# How many trajectories does an implanted profile need?

A Monte Carlo calculation of an implanted profile launches $M$ ions, follows each until it stops or leaves the target, and counts the end points in the cells of a grid. The counts are random, so the concentrations formed from them are random too. We derive the number of trajectories that brings the relative standard error of a cell's concentration down to a prescribed value.

At each **Predict**, work out your answer before you read on.

## Premises and conventions

1. **One probability law.** Every trajectory is drawn from the same law: the beam is fixed, and earlier ions do not change the target. The probability of stopping in a region of the target is the integral of a density $p(\mathbf r)$ over that region. The integral over the whole target may be less than 1, the remainder being the probability of leaving.
2. **Independence.** Different trajectories are statistically independent.
3. **No weighting.** Each launched ion gives one trajectory with at most one end point in the target, and every trajectory represents the same share of the dose.
4. **Fixed sample size.** $M$ is chosen before the run. It counts all launched ions, including those that leave.

The ions are launched through a window of area $A$. The dose $\Phi$ is the number of physical ions per unit area of this window, so the implant being represented contains $N=\Phi A$ ions. The physical number $N$ and the simulated number $M$ are separate quantities.

Take one cell of volume $V$. The probability that a launched ion stops in it is

$$q=\int_{\text{cell}}p(\mathbf r)\,d^3r ,$$

and we require $0<q<1$. Thus $q$ is the expected fraction of the launched ions that stops in the cell. The quantity to be computed is the expected concentration, averaged over the cell:

$$C=\frac{Nq}{V}. \tag{1}$$

We write $\mathrm E[Y]$ for the expectation of a random variable $Y$, and $\mathrm{Var}\,Y=\mathrm E[Y^2]-\mathrm E[Y]^2$ for its variance. The covariance of two variables is $\mathrm{Cov}(Y,Z)=\mathrm E[YZ]-\mathrm E[Y]\,\mathrm E[Z]$. For an estimate $\hat C$ whose expectation is $C$, the **relative standard error** is defined as

$$e=\frac{\sqrt{\mathrm{Var}\,\hat C}}{C}. \tag{2}$$

It measures the scatter of repeated runs about the cell average (1) that belongs to the law $p$.

## Step 1. Turn a count into a concentration

**Predict.** A run leaves $n$ of its $M$ ions in the cell. What concentration should it report?

By premise 3, each trajectory stands for $N/M$ physical ions. The $n$ end points therefore stand for $nN/M$ ions in the volume $V$, and the estimate is

$$\hat C=\frac{N}{MV}\,n. \tag{3}$$

By premise 4 the factor in front of $n$ is a constant. The mean and variance of $\hat C$ will therefore follow from those of $n$.

## Step 2. Describe one trajectory

Give trajectory $j$ an indicator $X_j$, equal to 1 if the ion stops in the cell and 0 otherwise. An ion that stops in another cell and an ion that leaves the target both have $X_j=0$. The count is

$$n=\sum_{j=1}^{M}X_j .$$

**Predict.** What are the mean and variance of $X_j$? Use the values that $X_j^2$ can take.

By premise 1, each $X_j$ equals 1 with the same probability $q$, so

$$\mathrm E[X_j]=1\cdot q+0\cdot(1-q)=q .$$

Since $0^2=0$ and $1^2=1$, we have $X_j^2=X_j$ and hence $\mathrm E[X_j^2]=q$. It follows that

$$\mathrm{Var}\,X_j=q-q^2=q(1-q). \tag{4}$$

The variance tends to zero both as $q\to0$ and as $q\to1$, the two limits in which the outcome is certain. The collisions along the path affect the indicator's statistics through the single number $q$.

## Step 3. Add the trajectories

**Predict.** When $M$ indicators are added, does the standard deviation of the sum grow as $M$ or as $\sqrt M$? Which premise decides?

Expectation is linear, so

$$\mathrm E[n]=\sum_{j=1}^{M}\mathrm E[X_j]=Mq. \tag{5}$$

Inserting this in (3) gives $\mathrm E[\hat C]=Nq/V=C$. The estimate is unbiased for every $M$, and definition (2) applies to it.

For the variance, write the deviation of the count as $n-Mq=\sum_j(X_j-q)$, square it, and take the expectation. The square contains $M$ terms with equal indices and $M(M-1)$ terms with different indices:

$$\mathrm{Var}\,n=\sum_{j}\mathrm E\big[(X_j-q)^2\big]+\sum_{j\ne l}\mathrm E\big[(X_j-q)(X_l-q)\big].$$

Each term of the first sum equals $q(1-q)$ by (4). In the second sum, premise 2 lets the expectation of each product factorise:

$$\mathrm E\big[(X_j-q)(X_l-q)\big]=\mathrm E[X_j-q]\;\mathrm E[X_l-q]=0 .$$

We are left with

$$\mathrm{Var}\,n=Mq(1-q). \tag{6}$$

Independence has removed the cross terms, and the standard deviation of the count grows as $\sqrt M$.

The same premises give the whole distribution of the count. A particular set of $n$ trajectories ends in the cell, with all the others ending elsewhere, with probability $q^n(1-q)^{M-n}$. There are $\binom Mn$ such sets, so

$$P(n)=\binom Mn q^n(1-q)^{M-n}.$$

This is the binomial distribution, and (5) and (6) are its mean and variance.

## Step 4. Form the relative error

**Predict.** Suppose the dose is doubled while $p$, the window and $M$ stay the same. Does $e$ change?

Multiplying a random variable by a constant multiplies its variance by the square of that constant. From (3) and (6),

$$\mathrm{Var}\,\hat C=\left(\frac{N}{MV}\right)^2Mq(1-q)=\frac{N^2}{V^2}\,\frac{q(1-q)}{M}.$$

Divide by $C^2=N^2q^2/V^2$ and take the square root:

$$e=\sqrt{\frac{1-q}{Mq}}. \tag{7}$$

The factor $N/V$ has cancelled. Under premise 1, doubling the dose doubles both the concentration and its standard error, and leaves their ratio unchanged.

## Step 5. Solve for the number of trajectories

**Predict.** By what factor must $M$ grow to halve the error?

Squaring (7) gives $Mqe^2=1-q$. Dividing by $qe^2$ gives the result:

$$\boxed{\,M=\frac{1-q}{q\,e^2}\,} \tag{8}$$

It holds under premises 1 to 4 for any $0<q<1$ and $e>0$. The error (7) decreases as $M$ increases, so the smallest whole number of trajectories that meets a target $e$ is (8) rounded up. Because $M$ is proportional to $e^{-2}$, halving the error takes four times as many trajectories.

Equation (1) gives $q=CV/(\Phi A)$, which expresses the result through the concentration to be resolved:

$$M=\frac{1}{e^2}\left(\frac{\Phi A}{CV}-1\right). \tag{9}$$

Here $\Phi A/(CV)$ is the number of physical ions launched divided by the number expected in the cell.

## Step 6. Take the cell to be small

**Predict.** If $1-q$ is replaced by 1, is the required number overestimated or underestimated, and by what fraction?

Call the simplified value

$$M_0=\frac{1}{q\,e^2}. \tag{10}$$

Subtracting (8) gives

$$M_0-M=\frac{1}{e^2},\qquad \frac{M_0-M}{M_0}=q .$$

So $M_0$ overestimates the requirement by the fraction $q$ of itself. A run of at least $M_0$ trajectories meets the target, and for $q\ll1$ we have $M\approx1/(qe^2)$.

Multiplying (8) by $q$ gives the expected count in the cell when the target is just met:

$$\mathrm E[n]=\frac{1-q}{e^2}\approx\frac{1}{e^2}. \tag{11}$$

A small cell must therefore collect about $1/e^2$ ions on average, wherever it lies in the profile. It takes $1/q$ launches per expected arrival, and the product of these two factors is (10).

**Predict.** What happens to $M$ when the edge of a cubic cell is halved?

Let a cube of edge $h$ shrink about a point $\mathbf r_0$ at which $p$ is continuous and positive. The average of $p$ over the cube is $q/h^3$, and by continuity it tends to $p(\mathbf r_0)$. Then $q\to0$, and (8) gives

$$\lim_{h\to0}\,M\,h^3=\frac{1}{p(\mathbf r_0)\,e^2}. \tag{12}$$

In this limit, halving the edge multiplies the required number of trajectories by 8. Halving both the edge and the error multiplies it by $2^5$.

## Step 7. Go from one cell to a profile

A single run fills all the cells at once. The derivation of (7) applies to each cell $i$ with its own probability $q_i$, since it used independence between trajectories and assumed nothing about independence between cells.

**Predict.** If every cell of a chosen region must have a relative standard error of at most $e$, which cell sets $M$?

Write (8) as $M=(1/q-1)/e^2$. This decreases as $q$ increases, so the cell with the smallest probability, $q_{\min}>0$, sets the requirement:

$$M_{\text{profile}}=\frac{1-q_{\min}}{q_{\min}\,e^2}. \tag{13}$$

For cells of equal volume, (1) shows that this is the cell of lowest concentration. A profile error is thus specified by three things: the cell size, the target $e$, and the region in which the target must hold.

**Predict.** Suppose $k$ cells of equal volume are known to have the same $q$, with $kq<1$. How many trajectories are needed if their estimates are averaged?

The average is unbiased, because each of its terms has expectation $C$. To find its variance we need the covariance of the counts $n_a$ and $n_b$ in two different cells. One ion cannot stop in both, so the product of its two indicators is zero and their covariance is $0-q_aq_b$. Indicators of different ions have zero covariance by premise 2. Summing over the $M$ ions gives

$$\mathrm{Cov}(n_a,n_b)=-Mq_aq_b .$$

The total count in the $k$ cells has mean $Mkq$. Its variance consists of $k$ variances and $k(k-1)$ covariances:

$$kMq(1-q)-k(k-1)Mq^2=Mkq(1-kq).$$

This is (6) with $q$ replaced by $kq$, as required for the count in a single cell made by joining the $k$ cells. Steps 4 and 5 then give

$$M_k=\frac{1-kq}{kq\,e^2}. \tag{14}$$

The ratio to (8) is $M_k/M=(1-kq)/[k(1-q)]$, which is less than $1/k$ for $k>1$ and tends to $1/k$ as $q\to0$.

## Step 8. Interpret the error for a single run

**Predict.** What does a standard error $e$ imply about the chance that one run misses $C$ by $2eC$ or more?

Chebyshev's inequality states that a variable of finite variance deviates from its mean by $d>0$ or more with a probability of at most its variance divided by $d^2$. With $d=\delta C$ and definition (2),

$$\Pr\big(|\hat C-C|\ge\delta C\big)\le\frac{e^2}{\delta^2}. \tag{15}$$

For $\delta=2e$ the probability is at most $1/4$. To keep the probability of a relative miss of $\delta$ or more at or below a chosen level $\alpha$, it is sufficient to use $e^2=\alpha\delta^2$ in (8).

## Step 9. Vary the premises

**Predict.** Could the error be lowered by recording each trajectory several times, or by giving the trajectories unequal weights?

First give up premise 2. Let $M/r$ independent trajectories each be recorded $r$ times, so that there are $M$ records. The count is $r$ times a binomial count with $M/r$ trials. Its mean is still $Mq$, but its variance is

$$r^2\,\frac Mr\,q(1-q)=rMq(1-q).$$

The squared relative error becomes $r(1-q)/(Mq)$. This is (7) evaluated for the $M/r$ independent trajectories, so the copies have gained nothing.

Now restore independence and give up the equal shares of premise 3. Keep the law $p$, and assign weights $w_j$, fixed before the run, with $\sum_jw_j=N$. The estimate $\sum_jw_jX_j/V$ still has expectation $C$. By (4) and independence its variance is $q(1-q)\sum_jw_j^2/V^2$, so

$$e^2=\frac{1-q}{q}\,\frac{\sum_jw_j^2}{N^2}.$$

Expand each weight about the mean weight $N/M$. The deviations sum to zero, which leaves

$$\sum_jw_j^2=\frac{N^2}{M}+\sum_j\left(w_j-\frac NM\right)^2 .$$

The last sum is zero for equal weights and positive otherwise. Among weights fixed in advance on trajectories drawn from the same law, equal weights give the smallest error, namely (7).

## Numerical illustration: an As-doped Si fin

We apply the result to a model of an arsenic implant into the top of a silicon fin. The cells are cubes of edge $h$ = 1 nm, the dose is $\Phi$ = 10¹⁴ cm⁻², and the target error is $e$ = 0.05. The geometry and the stopping law are assumed, so the numbers that follow are the model's.

**Geometry.** The fin has an assumed width $W$ = 8 nm along $x$ and an assumed height $H$ = 40 nm along the depth $z$, measured down from its top. The simulated section has an assumed length $L$ = 20 nm along $y$. The launch window is the top face, so $A=WL$ and $N$ = 160 ions.

**Stopping law.** The three coordinates of an end point are taken to be independent:

- The coordinate $y$ is uniform over the length $L$.
- The depth $z$ is Gaussian, with an assumed mean $R_p$ = 10 nm and an assumed standard deviation $\sigma_z$ = 4 nm.
- The coordinate $x$ is an entry position $x_0$, uniform between $0$ and $W$, plus an independent Gaussian displacement of zero mean and assumed standard deviation $\sigma_x$ = 2 nm.

An end point outside $0<x<W$ or $0<z<H$ counts as an ion that has left the fin.

**Cell probabilities.** Define the standard normal density and its cumulative distribution:

$$\varphi(u)=\frac{e^{-u^2/2}}{\sqrt{2\pi}},\qquad F(u)=\frac12\left[1+\operatorname{erf}\frac{u}{\sqrt2}\right],$$

where the $e$ in $\varphi$ is the base of natural logarithms. Averaging the lateral Gaussian over the entry position gives the density of $x$:

$$f(x)=\frac1W\int_0^W\varphi\!\left(\frac{x-x_0}{\sigma_x}\right)\frac{dx_0}{\sigma_x}=\frac1W\left[F\!\left(\frac{x}{\sigma_x}\right)-F\!\left(\frac{x-W}{\sigma_x}\right)\right].$$

Since $\varphi'=-u\varphi$, the function $G(u)=uF(u)+\varphi(u)$ has derivative $F(u)$. The probability of ending between $x_1$ and $x_2$ is therefore

$$P_x=\frac{\sigma_x}{W}\left[G\!\left(\frac{x_2}{\sigma_x}\right)-G\!\left(\frac{x_1}{\sigma_x}\right)-G\!\left(\frac{x_2-W}{\sigma_x}\right)+G\!\left(\frac{x_1-W}{\sigma_x}\right)\right].$$

The probability of ending between the depths $z_1$ and $z_2$ is

$$P_z=F\!\left(\frac{z_2-R_p}{\sigma_z}\right)-F\!\left(\frac{z_1-R_p}{\sigma_z}\right).$$

Taken over the full width and height, $P_xP_z$ shows that a fraction 0.796 of the ions stays in the fin. By premise 4 the others still count in $M$. For one cell, independence of the coordinates gives

$$q=\frac hL\,P_xP_z .$$

**Predict.** The target must hold in every cell from the top of the fin down to a depth of 22 nm. Where is the cell that sets $M$?

The density $f$ is symmetric about $W/2$. Its derivative is proportional to $\varphi(x/\sigma_x)-\varphi((x-W)/\sigma_x)$, which is positive for $x<W/2$ and negative for $x>W/2$. Hence $P_x$ is smallest for a cell at a sidewall. Likewise, $P_z$ is smallest for the layer whose midpoint is farthest from $R_p$. That distance is 11.5 nm for the deepest layer and 9.50 nm for the top layer. The deciding cell is thus at a sidewall in the deepest layer, and it is cell 3 of the table.

The table gives $C$ from (1) and $M$ from (8).

| Cell | $x$ (nm) | $z$ (nm) | $q$ | $C$ (cm⁻³) | $M$ |
|---|---|---|---|---|---|
| 1: centre, peak depth | 3 to 4 | 10 to 11 | 5.83 × 10⁻⁴ | 9.33 × 10¹⁹ | 6.85 × 10⁵ |
| 2: sidewall, peak depth | 0 to 1 | 10 to 11 | 3.69 × 10⁻⁴ | 5.90 × 10¹⁹ | 1.08 × 10⁶ |
| 3: sidewall, deepest layer | 0 to 1 | 21 to 22 | 6.09 × 10⁻⁶ | 9.74 × 10¹⁷ | 6.57 × 10⁷ |

In cell 1 the expected count (11) is 399.8, against the small-cell value $1/e^2$ = 400.0. For all three cells, (10) differs from (8) by less than one part in a thousand.

**Predict.** The model is uniform along the fin. How much does averaging along $y$ save?

Each row along $y$ contains $k=L/h$ = 20 cells of equal probability. Equation (14), applied to the row that contains cell 3, gives 3.28 × 10⁶ trajectories for the profile averaged along the fin, a saving by a factor of 20.0.

If each cube is instead estimated from its own count, (13) applies. A relative standard error of at most 0.05 in all 3520 cells of the region then requires **6.57 × 10⁷ trajectories**, and in that run the error in cell 1 is 0.0051.

A sidewall cell needs about 1.6 times as many trajectories as a centre cell at the same depth, and about 20 times as many as its row averaged along $y$. The plot shows (8) for the two cells and (14) for the row against the depth of the cell's upper face, with $h$ = 1 nm and $e$ = 0.05 held fixed. All three curves are lowest near $R_p$ = 10 nm and rise in both tails of the profile, and the sidewall cell's curve reaches its highest value, $M_{\text{profile}}$ = 6.57 × 10⁷, at cell 3 in the deepest layer.

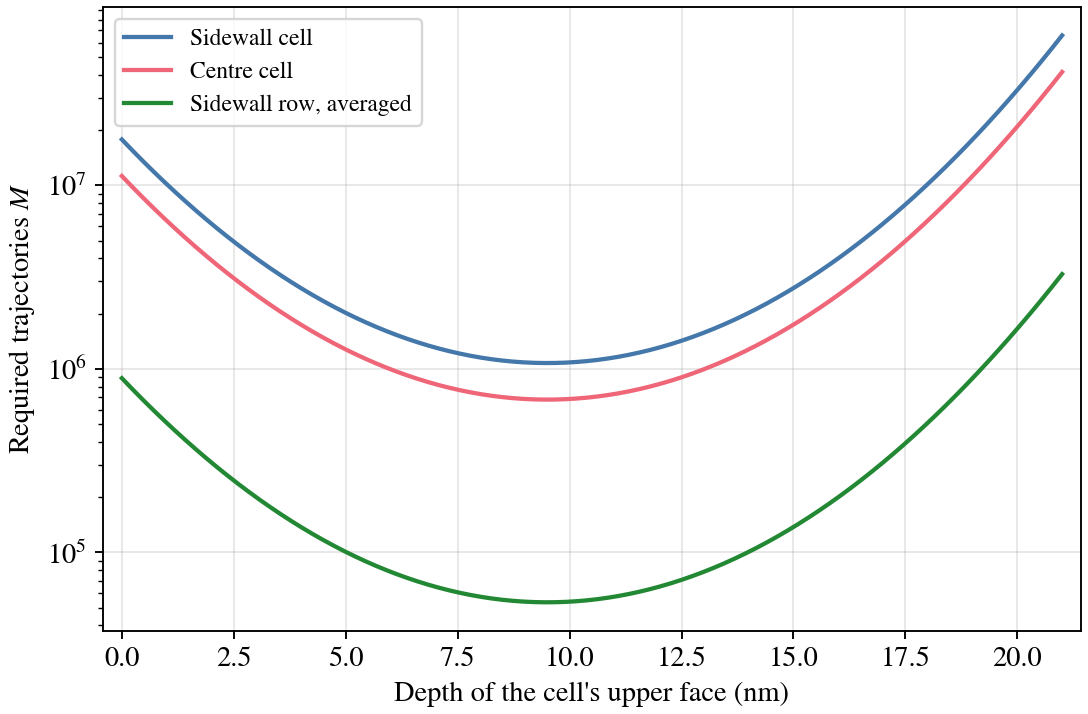

